# Altitude acceleration factor from atmospheric depth

## 1. Result and notation

A soft-error test at altitude $h$ runs in a larger neutron flux than the same test at sea level, because less air lies overhead. For an isothermal atmosphere the flux gain is

$$A(h)=\frac{\Phi(h)}{\Phi(0)}=\exp\!\left\{\frac{p_0}{g\Lambda}\left[1-e^{-h/H}\right]\right\}. \tag{1}$$

- $\Phi$: neutron flux above a fixed threshold energy.
- $h$: height above sea level, positive upward.
- $p_0$: air pressure at sea level at the time of the comparison.
- $g$: gravitational acceleration.
- $H$: pressure scale height.
- $\Lambda$: attenuation depth, a mass per area.
- $X$: atmospheric depth, the mass of air per horizontal area above a point.

The two fluxes in (1) belong to the same sea-level pressure $p_0$. A comparison with a reference day of different pressure needs a further factor, derived in section 7.

## 2. Premises

**P1. Static plane atmosphere.** Density $\rho$ and pressure $p$ depend on height alone, $g$ is constant, the air is in hydrostatic balance, and $p\to0$ as height grows without bound.

**P2. Isothermal ideal gas.** Temperature $T$ and mean molecular mass $m$ are the same at all heights.

**P3. Transport by depth.** The particle cascade is linear. Its gains and losses per unit of depth depend on neither $X$, density nor weather.

**P4. Fixed shape.** Over the range of depths used, the proportions among particle species, energies and directions stay fixed. The cascade decreases with depth.

**P5. Fixed source.** Geomagnetic cutoff and solar activity are the same for all fluxes compared, and so is the radiation entering at the top.

**P6. Linear response.** The neutron-induced error rate is a linear function of the particle fluxes above the building. Devices, operating conditions and overhead cover are the same in all cases compared.

## 3. Depth is pressure divided by $g$

The depth at height $h$ is the column mass

$$X(h)=\int_h^\infty \rho(z)\,dz. \tag{2}$$

A layer of thickness $dz$ has weight $\rho g\,dz$ per area. The pressure difference across the layer carries this weight:

$$\frac{dp}{dz}=-\rho g. \tag{3}$$

Integrate (3) from $h$ upward, with zero pressure at the upper end:

$$0-p(h)=-g\int_h^\infty\rho(z)\,dz=-g\,X(h).$$

Hence

$$X(h)=\frac{p(h)}{g}. \tag{4}$$

This step uses P1 and no temperature profile. A barometer at the test floor therefore gives the depth directly. Its reading must be the station pressure, not a value reduced to sea level.

Units: pressure in Pa divided by $g$ in m/s² gives depth in kg/m². One g/cm² equals 10 kg/m².

## 4. Pressure in the isothermal atmosphere

The ideal-gas law with $n$ molecules per volume is $p=nk_BT$. The density is $\rho=mn$, so

$$\rho=\frac{mp}{k_BT}. \tag{5}$$

Insert (5) into (3):

$$\frac{dp}{dz}=-\frac{mg}{k_BT}\,p=-\frac{p}{H},\qquad H=\frac{k_BT}{mg}. \tag{6}$$

By P1 and P2, $H$ is constant. Separate the variables and integrate from sea level to $h$:

$$\int_{p_0}^{p(h)}\frac{dp}{p}=-\frac1H\int_0^h dz
\quad\Longrightarrow\quad
p(h)=p_0e^{-h/H}. \tag{7}$$

Equations (5) and (6) also give $\rho=p/(gH)$. The density therefore falls with the same scale height:

$$\rho(h)=\frac{p_0}{gH}e^{-h/H}. \tag{8}$$

Check: integrating (8) from $h$ upward gives $p_0e^{-h/H}/g$, in agreement with (4) and (7).

The air removed from overhead in going from sea level to $h$ is

$$X(0)-X(h)=\frac{p_0}{g}\left(1-e^{-h/H}\right). \tag{9}$$

## 5. Why the flux is exponential in depth

Divide the cascade into bins $i$, each with a species, an energy interval and a direction interval. Let $\varphi_i(X)$ be the flux in bin $i$. By P3,

$$\frac{d\varphi_i}{dX}=-\sum_jK_{ij}\varphi_j. \tag{10}$$

The constant matrix $K$ contains losses from each bin and, with negative sign, production from other bins. By P4,

$$\varphi_i(X)=a(X)\,s_i,\qquad a(X)>0,$$

with fixed $s_i$. Substitute this in (10):

$$\frac{da}{dX}\,s_i=-a\sum_jK_{ij}s_j.$$

Choose a bin with $s_i\ne0$ and divide by $a s_i$:

$$-\frac1a\frac{da}{dX}=\frac{\sum_jK_{ij}s_j}{s_i}. \tag{11}$$

The right side does not contain $X$, so the left side is a constant. Call it $1/\Lambda$. It is positive because the cascade decreases with depth.

The neutron flux $\Phi$ is the sum of $\varphi_i$ over the neutron bins above threshold. It is thus a constant times $a$, and

$$\frac{d\Phi}{dX}=-\frac{\Phi}{\Lambda}
\quad\Longrightarrow\quad
\Phi(X)=C\,e^{-X/\Lambda}. \tag{12}$$

$C$ is an extrapolation constant set by the incoming radiation. It need not equal the neutron flux at the top of the atmosphere, since P4 covers the depths used and not necessarily $X=0$.

$\Lambda$ describes the net decrease of the cascade. Production enters $K$ along with loss, so $\Lambda$ is not defined as the mean free path of a single neutron.

## 6. The altitude gain

Take (12) at two depths. By P5 the constant $C$ is common and cancels:

$$\frac{\Phi(h)}{\Phi(0)}=\exp\!\left[\frac{X(0)-X(h)}{\Lambda}\right]. \tag{13}$$

Insert (9). This gives (1) and completes the derivation of the altitude gain.

**Sign.** For $h>0$ the bracket in (1) is positive, so $A>1$. At $h=0$, $A=1$.

**Local growth.** Differentiate the logarithm of (1) and use (8):

$$\frac{d\ln A}{dh}=\frac{p_0}{g\Lambda H}e^{-h/H}=\frac{\rho(h)}{\Lambda}. \tag{14}$$

A metre of ascent removes a metre of local air. As the air thins, the logarithmic gain per metre falls.

**Low altitude.** Put $x=h/H>0$. For $t>0$, $1-t<e^{-t}<1$. Integration from 0 to $x$ gives

$$x-\frac{x^2}{2}<1-e^{-x}<x. \tag{15}$$

The linear estimate $\ln A\approx p_0h/(g\Lambda H)$ is therefore too large, by less than $p_0x^2/(2g\Lambda)$.

The altitude gain $A$ is plotted on a logarithmic scale against the height $h$, from (1) and from the linear estimate, for $p_0=$ 101325 Pa, $T=$ 280 K and the assumed values $m=$ 29 amu, $g=$ 9.8 m/s² and $\Lambda=$ 1300 kg/m². The two curves nearly coincide close to sea level. Higher up the full result bends below the straight line of the estimate, because each further metre removes less air from overhead.

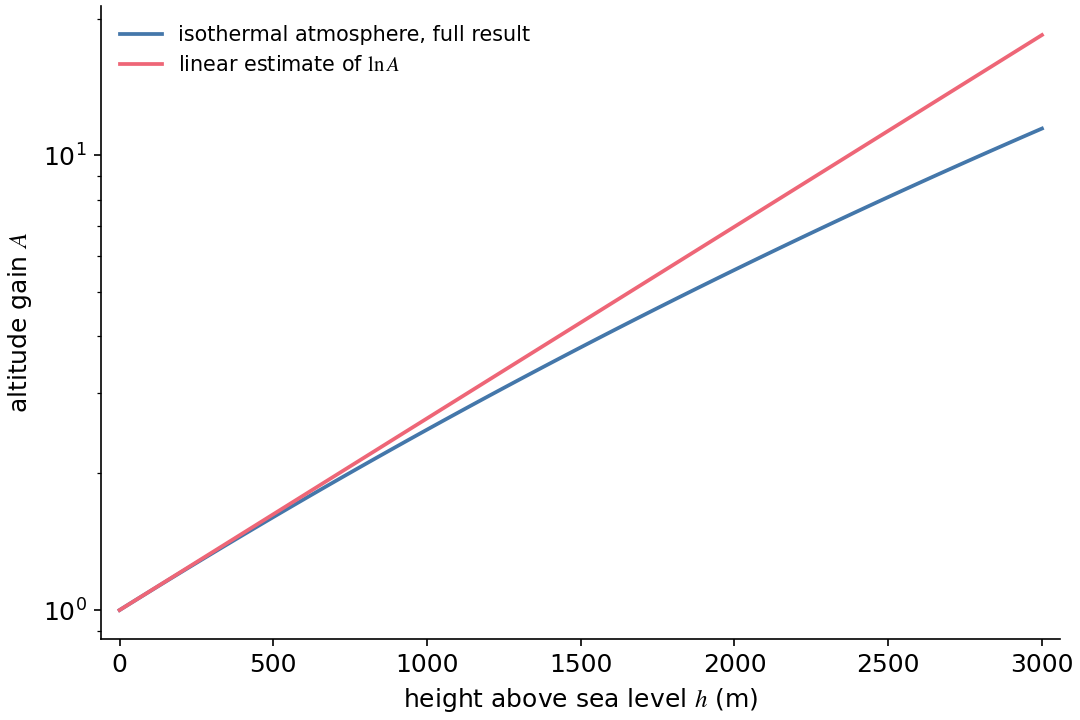

**Height for a wanted gain.** Set $A=G>1$ in (1) and solve:

$$h=-H\ln\!\left(1-\frac{g\Lambda\ln G}{p_0}\right),\qquad \ln G<\frac{p_0}{g\Lambda}. \tag{16}$$

The condition keeps the argument of the logarithm positive. The depth reached must also lie in the range covered by P4.

## 7. Low pressure at the test floor

Let the reference be sea level at pressure $p_r$, with flux $\Phi_r$. During the test the sea-level pressure is $p_L<p_r$. If the site stands on high ground, $p_L$ means the pressure extrapolated down to sea level by (7).

Take $T$, and therefore $H$, to be the same on both days. The station pressure is

$$p_s=p_Le^{-h/H}. \tag{17}$$

By P3 and P5, one function $\Phi(X)$ holds for both days. Equations (4) and (12) then give the total acceleration factor

$$F=\frac{\Phi_{\rm test}}{\Phi_r}
=\exp\!\left(\frac{p_r-p_s}{g\Lambda}\right)
=\exp\!\left(\frac{p_r-p_Le^{-h/H}}{g\Lambda}\right). \tag{18}$$

The factor can be split along two paths.

**Path 1: change the weather at sea level, then climb.**

$$F=W_0A_L,\quad
W_0=e^{(p_r-p_L)/(g\Lambda)},\quad
A_L=\exp\!\left[\frac{p_L}{g\Lambda}\left(1-e^{-h/H}\right)\right]. \tag{19}$$

**Path 2: climb on the reference day, then change the weather at the site.**

$$F=A_rW_h,\quad
A_r=\exp\!\left[\frac{p_r}{g\Lambda}\left(1-e^{-h/H}\right)\right],\quad
W_h=\exp\!\left[\frac{p_r-p_L}{g\Lambda}e^{-h/H}\right]. \tag{20}$$

Adding the exponents on either path gives (18).

Two consequences follow for $p_L<p_r$ and $h>0$:

- $A_L<A_r$. Low pressure reduces the altitude gain, since the layer between sea level and the site contains less air.
- $F>A_r$. Low pressure increases the flux at the site, since the column above the site also contains less air.

The paths must not be mixed. The product of the reference-day altitude gain and the sea-level weather factor is too large:

$$\frac{A_rW_0}{F}=\exp\!\left[\frac{p_r-p_L}{g\Lambda}\left(1-e^{-h/H}\right)\right]>1. \tag{21}$$

It counts the missing air below the site twice.

## 8. From flux to error rate

By P6 the neutron-induced error rate per device is $\sum_iw_i\varphi_i$ with fixed weights $w_i$. The weights contain the device response and the effect of the cover overhead. With $\varphi_i=a s_i$,

$$\sum_iw_i\varphi_i=a\sum_iw_is_i\propto\Phi. \tag{22}$$

The neutron part of the error rate thus scales with the same factor $F$.

Let $R_0$ be the neutron part at the reference and $R_b$ a background that does not depend on the neutron flux, such as errors from alpha emitters in the package. The rate at the test floor is

$$R=R_b+F R_0
\quad\Longrightarrow\quad
R_0=\frac{R-R_b}{F}. \tag{23}$$

Subtract first, then divide. Dividing the whole rate by $F$ gives $R_0+R_b/F$. For $F>1$ and $R_b>0$ this lies above the neutron part $R_0$ and below the total reference rate $R_0+R_b$.

**Varying pressure.** For $M$ devices and a run of length $t$, the expected count is

$$\langle N\rangle=M\left[R_bt+R_0\int_0^tF(t')\,dt'\right]. \tag{24}$$

The time average of $F$ enters. Write $p_s=\bar p_s+\delta$, where $\delta$ has time average zero. Since $e^y\ge1+y$,

$$\overline{F}=F(\bar p_s)\,\overline{e^{-\delta/(g\Lambda)}}
\ge F(\bar p_s)\left(1-\frac{\overline\delta}{g\Lambda}\right)=F(\bar p_s). \tag{25}$$

The factor at mean pressure is a lower bound on the mean factor. Averaging $F$ over the pressure record removes this bias.

**Counting error.** Let the floor run give $N_1$ errors in $E_1$ device-hours, and a background run $N_2$ errors in $E_2$ device-hours. The estimate is

$$R_0=\frac1F\left(\frac{N_1}{E_1}-\frac{N_2}{E_2}\right). \tag{26}$$

For independent Poisson counts the variance of each count equals its mean. With the observed counts in place of the means, the estimated standard deviation is

$$\sigma_{R_0}=\frac1F\sqrt{\frac{N_1}{E_1^2}+\frac{N_2}{E_2^2}}. \tag{27}$$

This covers counting and not the uncertainty of $F$.

## 9. Sensitivity to the parameters

From (18), $\ln F$ is inversely proportional to $\Lambda$ at fixed pressures. Hence

$$\frac{\partial\ln F}{\partial\ln\Lambda}=-\ln F,
\qquad F(c\Lambda)=F(\Lambda)^{1/c}\quad(c>0). \tag{28}$$

For a site with $F>1$, too large a $\Lambda$ gives too small a factor, and by (23) too large a reference rate.

At fixed sea-level pressure, (1) gives

$$\frac{\partial\ln A}{\partial\ln H}
=-\frac{p_0}{g\Lambda}\frac hH e^{-h/H}. \tag{29}$$

A larger scale height means less air between sea level and the site. If $p_s$ is measured at the floor, the first form of (18) applies and $H$ drops out.

At fixed $\Lambda$, a barometer error $\Delta p_s$ multiplies the factor by $e^{-\Delta p_s/(g\Lambda)}$. A reading that is too high makes $F$ too small.

## 10. Numerical illustration: city test floor during low pressure

**Conditions.** A model memory is tested at $h=$ 500 m. The sea-level pressure is constant during the run at $p_L=$ 98500 Pa. The reference pressure is $p_r=$ 101325 Pa. The air temperature is 280 K on both days. The reference floor has the same overhead cover as the test floor.

**Assumed model parameters.** Attenuation depth $\Lambda=$ 1300 kg/m², mean molecular mass $m=$ 29 amu, and $g=$ 9.8 m/s². The results below belong to this model.

**Atmosphere.** Equation (6) gives $H=$ 8192 m, so $h/H=$ 0.0610. By (17) the station pressure is 92668 Pa. The pressure scale of the attenuation is $g\Lambda=$ 12740 Pa.

**Factors.**

| Quantity | Value |
|---|---|
| Altitude gain at the low pressure, $A_L$ | 1.581 |
| Sea-level weather factor, $W_0$ | 1.248 |
| Altitude gain on the reference day, $A_r$ | 1.601 |
| Weather factor at the site, $W_h$ | 1.232 |
| Total factor, $F=W_0A_L=A_rW_h$ | 1.973 |
| Mixed product $A_rW_0$, which double-counts | 1.999 |

**Error rate.** One FIT is one error per $10^9$ device-hours. The inputs are made-up readings:

- Floor run: 5000 devices for 120 hours, with 96 errors.
- Background run: 5000 devices for 600 hours, with 90 errors. It is made under cover that leaves a neutron part taken as zero.

The floor rate is 1.60 × 10⁵ FIT per device and the background is 30000 FIT per device. By (26) and (27), the neutron part at the sea-level reference is

$R_0=$ 6.59 × 10⁴ FIT per device, with a counting standard deviation of 8400 FIT per device.

Using $A_r$ alone would ignore the low pressure and give 8.12 × 10⁴ FIT per device, too large by the factor $W_h$.

If $\Lambda$ were larger by one tenth, (28) would change the total factor to 1.855 and the reference rate to 7.01 × 10⁴ FIT per device.